Dear colleague,

Take a film whose conduction band has an exponential tail of characteristic temperature T₀, and hold it at a temperature T < T₀. Under the premises below, its photocurrent grows with the generation rate G as G^γ, with γ = T₀/(T + T₀). Light fills the tail with electrons, each stored electron leaves a hole in a recombination centre, and these holes shorten the life of the free electrons. I shall derive the law, bound its error, and give you the range of G in which a measured slope yields T₀.

Premises

I write k for Boltzmann's constant and e for the elementary charge. The energy of a state is given as its depth ε below the mobility edge of the conduction band, counted positive into the gap. An expression such as ε/kT means ε/(kT).

(a) The film is uniform, and light creates electron–hole pairs in it at a uniform rate G per unit volume. The contacts replace each electron that leaves, so the film stays uniform and neutral.

(b) The current is carried by the electrons above the edge, of density n and constant mobility μ. They are thermalised and nondegenerate. With N_c the effective density of states of the band, I define the depth ζ of their quasi-Fermi level, and a reduced density x, by

x = n/N_c = exp(−ζ/kT),  x ≪ 1.  (1)

The applied field F changes none of the rates below, and the current density is J = eμnF.

(c) The tail has N_t states per unit volume, distributed over all ε ≥ 0 with the density

g(ε) = (N_t/kT₀) exp(−ε/kT₀).  (2)

A tail state is neutral when empty and negative when it holds an electron. It exchanges electrons with the band and with no other state, with capture and emission coefficients that the light does not change. I write α = T/T₀ and take 0 < α < 1.

(d) A separate set of deep states, the recombination centres, captures each hole as soon as it is created. The density of holes held there is p, and the centres outnumber these holes. Free electrons recombine with them at the rate bnp per unit volume, with a constant coefficient b. The centres emit neither electrons nor holes thermally.

(e) In the dark the band and the tail are empty, and the centres hold a density P ≥ 0 of holes, compensated by fixed negative charge. The whole of J is therefore photocurrent.

Step 1. The occupation of a tail state

Let f be the probability that a state at depth ε is occupied, C its capture coefficient and ν its emission rate. Then

df/dt = Cn(1 − f) − νf.

Detailed balance fixes ν. If band and tail were in equilibrium with a Fermi level at depth ζ, we would have (1 − f)/f = exp[(ζ − ε)/kT], and the two terms would cancel. With (1) this requires ν = CN_c exp(−ε/kT). By premise (c) the same ν holds under light. Setting df/dt = 0 gives

f = x/[x + exp(−ε/kT)] = 1/{1 + exp[(ζ − ε)/kT]}.  (3)

The coefficient C has dropped out, whatever its dependence on depth. In the steady state the tail is thus filled according to a Fermi function with the quasi-Fermi level of the free electrons.

Step 2. The number of trapped electrons

The density of electrons in the tail is n_t = ∫ g f dε, taken from 0 to ∞. Substitute u = exp(−ε/kT), so that exp(−ε/kT₀) = u^α and dε = −kT du/u, and then put u = xv:

n_t = αN_t ∫[0 to 1] x u^(α−1)/(x + u) du
  = αN_t x^α ∫[0 to 1/x] v^(α−1)/(1 + v) dv.  (4)

For 0 < α < 1 the last integral converges when extended to infinity, and Euler's integral gives it the value π/sin(πα). Subtracting the piece that the extension adds, we have

n_t = N_t (A x^α − R),  A = πα/sin(πα),  (5)

R = αx^α ∫[1/x to ∞] v^(α−1)/(1 + v) dv.

The remainder R is positive, and replacing 1 + v by v enlarges its integrand, so

0 < R < αx/(1 − α).  (6)

For x < 1 you can evaluate it by expanding 1/(1 + v) in powers of 1/v, which gives R = α[x/(1 − α) − x²/(2 − α) + …].

Since α < 1, the ratio R/x^α goes to zero with x, and n_t approaches AN_t(n/N_c)^(T/T₀). To see what this counts, integrate (2) from ζ to infinity: the number of tail states below the quasi-Fermi level is N_t exp(−ζ/kT₀) = N_t x^α. The leading term of (5) is that number multiplied by A. The factor A exceeds one, because sin y < y for y > 0, and it accounts for the thermal rounding of the Fermi function. It does not depend on n.

Step 3. Neutrality and the balance of rates

By premises (a) and (d), the holes and the electrons obey

dp/dt = G − bnp,  d(n + n_t)/dt = G − bnp.

The difference p − n − n_t is therefore constant, and premise (e) fixes it at P:

p = P + n + n_t.  (7)

This equation ties the tail to recombination. No electron recombines in a tail state, yet each electron stored there keeps one more hole in a centre, ready to capture a free electron. The number of active centres that the tail contributes thus grows as n^(T/T₀).

In the steady state G = bnp, which with (7) reads

G = bn(P + n + n_t).  (8)

By (3), f increases with x at every depth, and so does n_t. The right side of (8) then rises strictly from zero as n rises, so a given G determines a single steady state.

Step 4. The power law

Insert (5) into (7) and take the leading term of n_t out as a factor:

p = AN_t x^α (1 + δ),  δ = (P + n − N_t R)/(AN_t x^α).  (9)

With n = N_c x, the balance (8) becomes

G = G* x^(1+α) (1 + δ),  G* = AbN_cN_t.

Solving for x, and using 1/(1 + α) = T₀/(T + T₀), we obtain

n = N_c (G/G*)^γ (1 + δ)^(−γ),  γ = T₀/(T + T₀).  (10)

No approximation beyond the premises has entered (10). Where |δ| ≪ 1 it reduces to the result I promised:

n ≈ N_c (G/G*)^γ,  J ≈ eμF N_c (G/G*)^γ.  (11)

Because 0 < α < 1, the exponent lies between 1/2 and 1. It tends to 1 for T ≪ T₀ and to 1/2 as T rises to T₀.

Two consequences follow in the same range. The lifetime of a free electron, τ = n/G = 1/(bp), falls as G^(−T/(T+T₀)), which is why the current grows more slowly than the light. And by (1), the quasi-Fermi level lies at ζ ≈ γkT ln(G*/G), so it moves towards the edge by γkT ln 10 for each decade of G.

The condition T < T₀ cannot be dropped. For α > 1 the first integral in (4) gives n_t/x → αN_t/(α − 1) as x → 0. The trapped density is then proportional to n, and wherever P ≪ n + n_t, equation (8) makes G proportional to n². The exponent is then 1/2, and not the smaller value that T₀/(T + T₀) would give.

Step 5. The range of the law

Define two positive measures of the terms in δ (the first vanishes if P does):

δ₁ = P/(AN_t x^α),  δ₂ = M x^(1−α)/A,

where M is the larger of N_c/N_t and α/(1 − α). The dark holes contribute δ₁ to δ. The free electrons contribute a positive amount no larger than δ₂. By (6), the remainder contributes a negative amount smaller than δ₂ in size. The last two have opposite signs, so

|δ| < δ₁ + δ₂.

Now choose a tolerance η < 1/2. As x rises, δ₁ falls and δ₂ grows, and both are at most η in the window

x₁ ≤ x ≤ x₂,  x₁ = [P/(ηAN_t)]^(1/α),  x₂ = (ηA/M)^(1/(1−α)).  (12)

The window exists if x₁ < x₂, and it is to be used together with the premise x ≪ 1. Equation (8) converts its ends into generation rates. Inside it |δ| < 2η, so by (10) the ratio of n to the power law (11) lies between (1 + 2η)^(−γ) and (1 − 2η)^(−γ).

Step 6. The slope you would measure

A logarithmic plot of J against G has the local slope γ_loc = d ln n/d ln G. Differentiating the logarithm of G = bnp gives

γ_loc = 1/(1 + s),  s = d ln p/d ln n.  (13)

From (3), x ∂f/∂x = f(1 − f). Hence (7) gives

n dp/dn = n + ∫ g f(1 − f) dε.

The right side is positive, and it is smaller than p because f(1 − f) < f. So 0 < s < 1, and the local slope lies between 1/2 and 1 outside the window as well as inside it.

For an explicit form, differentiate the second line of (4), in both the prefactor and the upper limit:

x dn_t/dx = αn_t − αN_t x/(1 + x).

Add n to this, subtract αp and divide by p:

s − α = [(1 − α)n − αP − αN_t x/(1 + x)]/p.  (14)

Measure the three terms of the numerator in units of AN_t x^α. The second has the size αδ₁. The first and the third have opposite signs, and neither exceeds (1 − α)δ₂ in size. With (9) we find, inside the window,

|s − α| ≤ [αδ₁ + (1 − α)δ₂]/(1 + δ) < η/(1 − 2η).  (15)

The slope, as well as the density, is therefore controlled by η.

If you invert the law to extract a tail width from a measured slope, you obtain the apparent width

W = kT γ_loc/(1 − γ_loc) = kT/s,  (16)

which equals kT₀ when s = α. In weak light with P > 0, p tends to P and s tends to zero. The photocurrent then becomes linear in G, and W overstates the width of the tail.

A numerical illustration

Consider a model disordered film at T = 300 K with a wide tail, of assumed width kT₀ = 50 meV. The other parameters are assumed too: N_c = 10¹⁹ cm⁻³, N_t = 5 × 10¹⁹ cm⁻³, b = 10⁻⁹ cm³/s, P = 10¹⁴ cm⁻³ and μ = 10 cm²/(V s). All the results that follow belong to this model.

The tail has T₀ = 580 K, so that α = 0.517 and A = 1.63, and the exponent is

γ = 0.659.

On the power law, doubling the light multiplies the photocurrent by 1.58. A tenfold increase multiplies it by 4.56 and raises the quasi-Fermi level by 39.2 meV. The scale of the generation rate is G* = 8.13 × 10²⁹ cm⁻³ s⁻¹.

With the tolerance η = 0.01, the window (12) runs from G = 2.8 × 10¹⁸ to 1.6 × 10²⁴ cm⁻³ s⁻¹. For premise (d) to hold up to its top, I take the centres to outnumber the 9.1 × 10¹⁷ holes per cm³ present there. Within the window, n differs from the power law by no more than 1.34 %, and (15) confines the local slope between 0.655 and 0.664.

The table gives n from a numerical solution of the full balance (8), its ratio to the power law (11), the local slope from (13) and (14), and the apparent width (16).

G (cm⁻³ s⁻¹) | n (cm⁻³) | ratio to (11) | γ_loc | W (meV)
10¹¹ | 8.74 × 10⁵ | 0.255 | 0.939 | 397.1
10¹⁴ | 2.65 × 10⁸ | 0.816 | 0.725 | 68.1
10¹⁷ | 3.03 × 10¹⁰ | 0.980 | 0.666 | 51.6
10²⁰ | 2.93 × 10¹² | 0.998 | 0.660 | 50.2
10²³ | 2.79 × 10¹⁴ | 1.002 | 0.660 | 50.2

At G = 10²⁰ cm⁻³ s⁻¹ the quasi-Fermi level lies 0.389 eV below the edge. The tail holds 3.40 × 10¹⁶ electrons per cm³, which is 1.2 × 10⁴ for each free electron and 340 for each dark hole. The lifetime is 29.3 ns, and a field of 1000 V/cm drives a photocurrent density of 4.69 mA/cm².

The first three rows lie below the window, where the dark holes steepen the curve, and a slope taken there would give you too wide a tail. The last two rows lie inside it, and their slopes return the assumed 50 meV to better than one per cent.

The local slope γ_loc of the full balance (8) is plotted against G for the same film, with T = 300 K, kT₀ = 50 meV and P = 10¹⁴ cm⁻³. In the weakest light the dark holes fix the lifetime and the slope is close to 1. As the tail fills, the slope falls towards γ = 0.659, and it is nearly flat from the start of the window, at G = 2.8 × 10¹⁸ cm⁻³ s⁻¹, to the right edge of the plot, which lies just short of the window's end.

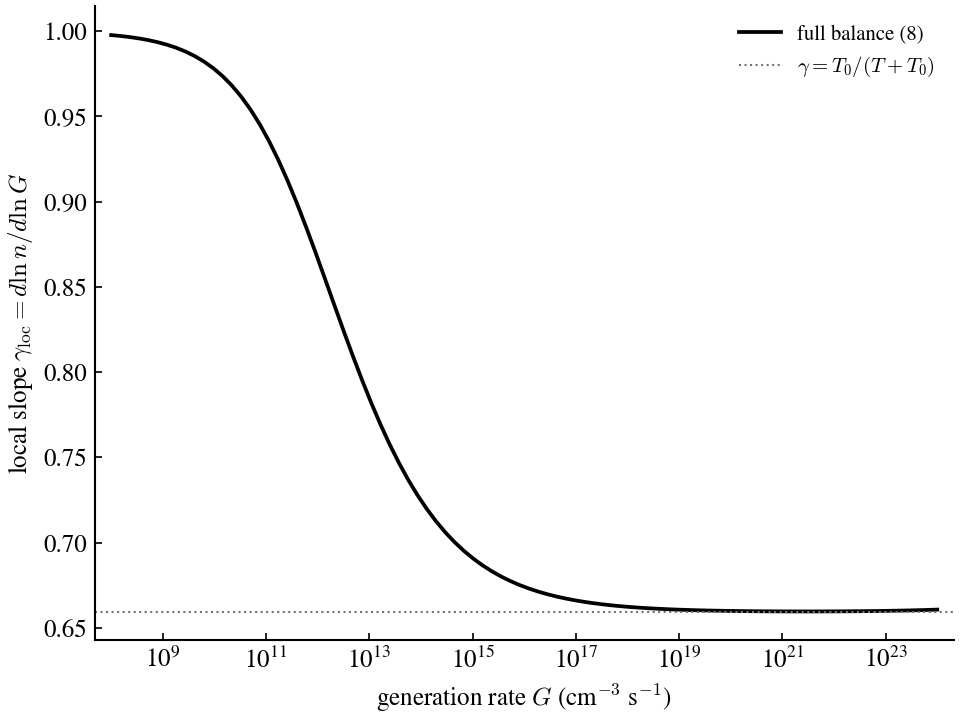

